# Strain relief around a milled through-hole: solution key

## Problem (20 marks)

A flat, freestanding SiN membrane carries a uniform in-plane stress with principal values $s_1$ and $s_2$. An ion beam mills a circular through-hole of radius $a$. A marker sits at distance $r\ge a$ from the hole centre, at angle $\theta$ from the $s_1$ axis.

1. Find a set of three relief modes and their displacements. (5 marks)
2. Fix the amplitudes at the hole rim and show that no mode can be dropped when $s_1\ne s_2$ and $s_1+s_2\ne0$. (5 marks)
3. Derive the relieved radial strain. (4 marks)
4. Evaluate the model and compare it with the general formula. (4 marks)
5. Check the formula at the rim. (2 marks)

**Data.** The stresses are $s_1=$ 900 MPa and $s_2=$ 600 MPa, the hole radius is 500 nm and the marker distance is 1000 nm. The model membrane has an assumed Young's modulus $E=$ 250 GPa and an assumed Poisson ratio $\nu=$ 0.25.

**Premises and conventions.** The membrane is an infinite, isotropic, linearly elastic sheet in plane stress, with small strains, and it stays flat. Milling removes material and adds no stress of its own. Tension and extension are positive. "Relieved" means the value after milling minus the value before. The relief stresses fall off at least as $r^{-2}$ and the relief displacements at least as $r^{-1}$. Throughout,

$$q=\frac ar,\qquad P=\frac{s_1+s_2}{2},\qquad D=\frac{s_1-s_2}{2}.$$

## Solution 1: three modes

Take the Airy stress function

$$\phi=A a^2\ln\frac ra+\left(Ba^2+\frac{Ca^4}{r^2}\right)\cos2\theta .$$

The first and third terms are harmonic. The Laplacian of the second is $-4Ba^2r^{-2}\cos2\theta$, which is harmonic too. Hence $\nabla^4\phi=0$. With

$$\sigma_{rr}=\frac{\phi_r}{r}+\frac{\phi_{\theta\theta}}{r^2},\qquad \sigma_{\theta\theta}=\phi_{rr},\qquad \sigma_{r\theta}=-\partial_r\!\left(\frac{\phi_\theta}{r}\right),$$

where subscripts on $\phi$ denote derivatives, the relief stresses are

$$\begin{aligned}
\Delta\sigma_{rr}&=Aq^2-(4Bq^2+6Cq^4)\cos2\theta,\\
\Delta\sigma_{\theta\theta}&=-Aq^2+6Cq^4\cos2\theta,\\
\Delta\sigma_{r\theta}&=-(2Bq^2+6Cq^4)\sin2\theta .
\end{aligned}$$

Hooke's law in plane stress gives $E\,\Delta\varepsilon_r=\Delta\sigma_{rr}-\nu\,\Delta\sigma_{\theta\theta}$. Integration of the strains, with the displacement zero at infinity, gives

$$\begin{aligned}
u_r&=\frac aE\left\{-(1+\nu)Aq+\left[4Bq+2(1+\nu)Cq^3\right]\cos2\theta\right\},\\
u_\theta&=\frac aE\left[-2(1-\nu)Bq+2(1+\nu)Cq^3\right]\sin2\theta .
\end{aligned}$$

Both displacements return to their values after a full turn around the hole, so the modes are admissible in a sheet with a hole.

## Solution 2: amplitudes from the rim

Before milling, rotation of the uniform stress to polar axes gives

$$\sigma^0_{rr}=P+D\cos2\theta,\qquad \sigma^0_{\theta\theta}=P-D\cos2\theta,\qquad \sigma^0_{r\theta}=-D\sin2\theta .$$

After milling, the rim $q=1$ is free of traction, so $\Delta\sigma_{rr}=-\sigma^0_{rr}$ and $\Delta\sigma_{r\theta}=-\sigma^0_{r\theta}$ there. Matching the constant, the $\cos2\theta$ and the $\sin2\theta$ parts gives

$$\begin{pmatrix}1&0&0\\0&4&6\\0&2&6\end{pmatrix}
\begin{pmatrix}A\\B\\C\end{pmatrix}=
\begin{pmatrix}-P\\D\\-D\end{pmatrix}.$$

Subtracting the third row from the second gives $2B=2D$. Therefore

$$A=-P,\qquad B=D,\qquad C=-\frac D2 .$$

The determinant is 12, so these amplitudes are unique within the set. For $P\ne0$ and $D\ne0$ all three are nonzero, and dropping any one leaves traction on the rim.

The field is also unique among all fields that meet the premises. The difference of two solutions has no rim traction. Its work on a distant circle scales as $r^{-2}\cdot r^{-1}\cdot r=r^{-2}$ and vanishes as $r\to\infty$. Its strain energy is therefore zero, and for $E>0$ and $-1<\nu<1$ its strain is zero.

## Solution 3: relieved radial strain

The modes contribute

$$E\,\Delta\varepsilon_r=(1+\nu)Aq^2-4Bq^2\cos2\theta-6(1+\nu)Cq^4\cos2\theta .$$

Inserting the amplitudes gives

$$E\,\Delta\varepsilon_r=-(1+\nu)Pq^2-D\left[4q^2-3(1+\nu)q^4\right]\cos2\theta .$$

Replacing $P$ and $D$ and taking out the common factor yields the general formula:

$$\boxed{\Delta\varepsilon_r=-\frac{1+\nu}{2E}\left\{(s_1+s_2)q^2+(s_1-s_2)\cos2\theta\left[\frac{4q^2}{1+\nu}-3q^4\right]\right\}}$$

For $s_1=s_2$ the second and third modes vanish, and the relief is the same at every angle.

## Solution 4: numbers and comparison

The data give $q=$ 0.500. Solving the three rim equations numerically gives $A=$ −750 MPa, $B=$ 150 MPa and $C=$ −75 MPa. The table lists the contribution of each mode to $\Delta\varepsilon_r$, their sum, and the boxed formula, all in percent.

| $\theta$ | Mode $A$ | Mode $B$ | Mode $C$ | Sum | Formula |
|---|---:|---:|---:|---:|---:|
| $0$ | -0.09375 | -0.06000 | 0.01406 | -0.13969 | -0.13969 |
| $\pi/4$ | -0.09375 | 0 | 0 | -0.09375 | -0.09375 |
| $\pi/2$ | -0.09375 | 0.06000 | -0.01406 | -0.04781 | -0.04781 |

The sums agree with the formula, and all three strains are contractions.

The marker distance $r$ is varied from the rim to 2500 nm in the plot of the boxed formula at the three angles, with $s_1=$ 900 MPa, $s_2=$ 600 MPa, $a=$ 500 nm, $E=$ 250 GPa and $\nu=$ 0.25 held fixed. The three curves lie close together at the rim, spread apart just outside it and approach one another again as the relief fades with distance.

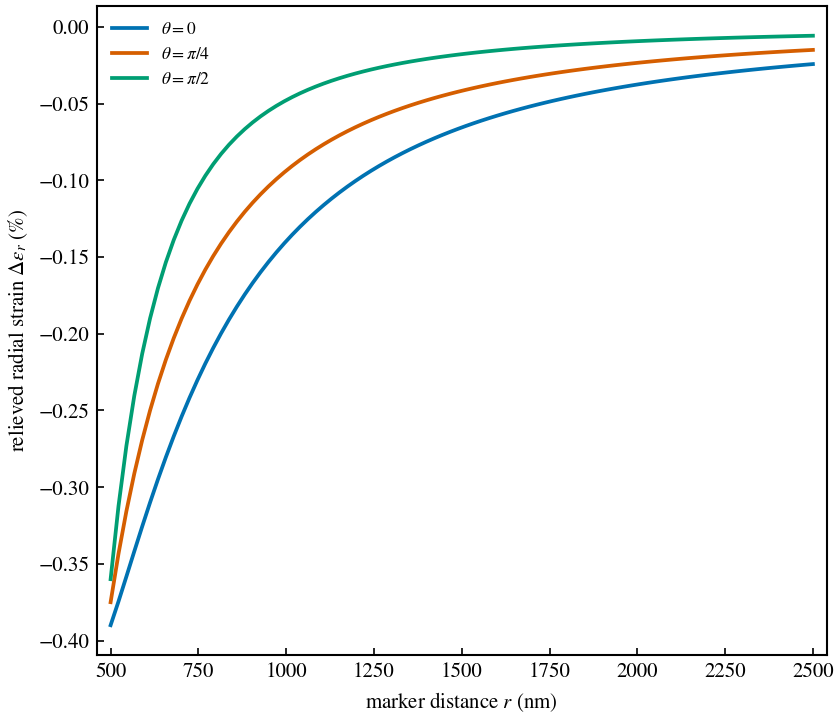

The displacement gives a second comparison. Since $u_r$ vanishes at infinity and $dr=-a\,dq/q^2$,

$$u_r(q)=-\int_r^\infty\Delta\varepsilon_r\,dr'=-a\int_0^q\frac{\Delta\varepsilon_r(w)}{w^2}\,dw .$$

At $\theta=0$ the integral of the boxed formula gives 1.49 nm, and the mode displacement gives 1.49 nm. The marker moves away from the hole although the radial strain there is a contraction: the outward displacement decreases with distance.

## Solution 5: rim check

At $q=1$ the radial stress after milling is zero, and the hoop stress is

$$\sigma_{\theta\theta}=\sigma^0_{\theta\theta}+\Delta\sigma_{\theta\theta}=2P-4D\cos2\theta .$$

Hooke's law applied after and before milling then gives

$$\begin{aligned}
E\,\Delta\varepsilon_r&=-\nu(2P-4D\cos2\theta)-\left(\sigma^0_{rr}-\nu\sigma^0_{\theta\theta}\right)\\
&=-(1+\nu)P-(1-3\nu)D\cos2\theta .
\end{aligned}$$

The boxed formula gives the same expression at $q=1$. For the model membrane at $\theta=0$, the relieved radial strain at the rim is −0.390 %.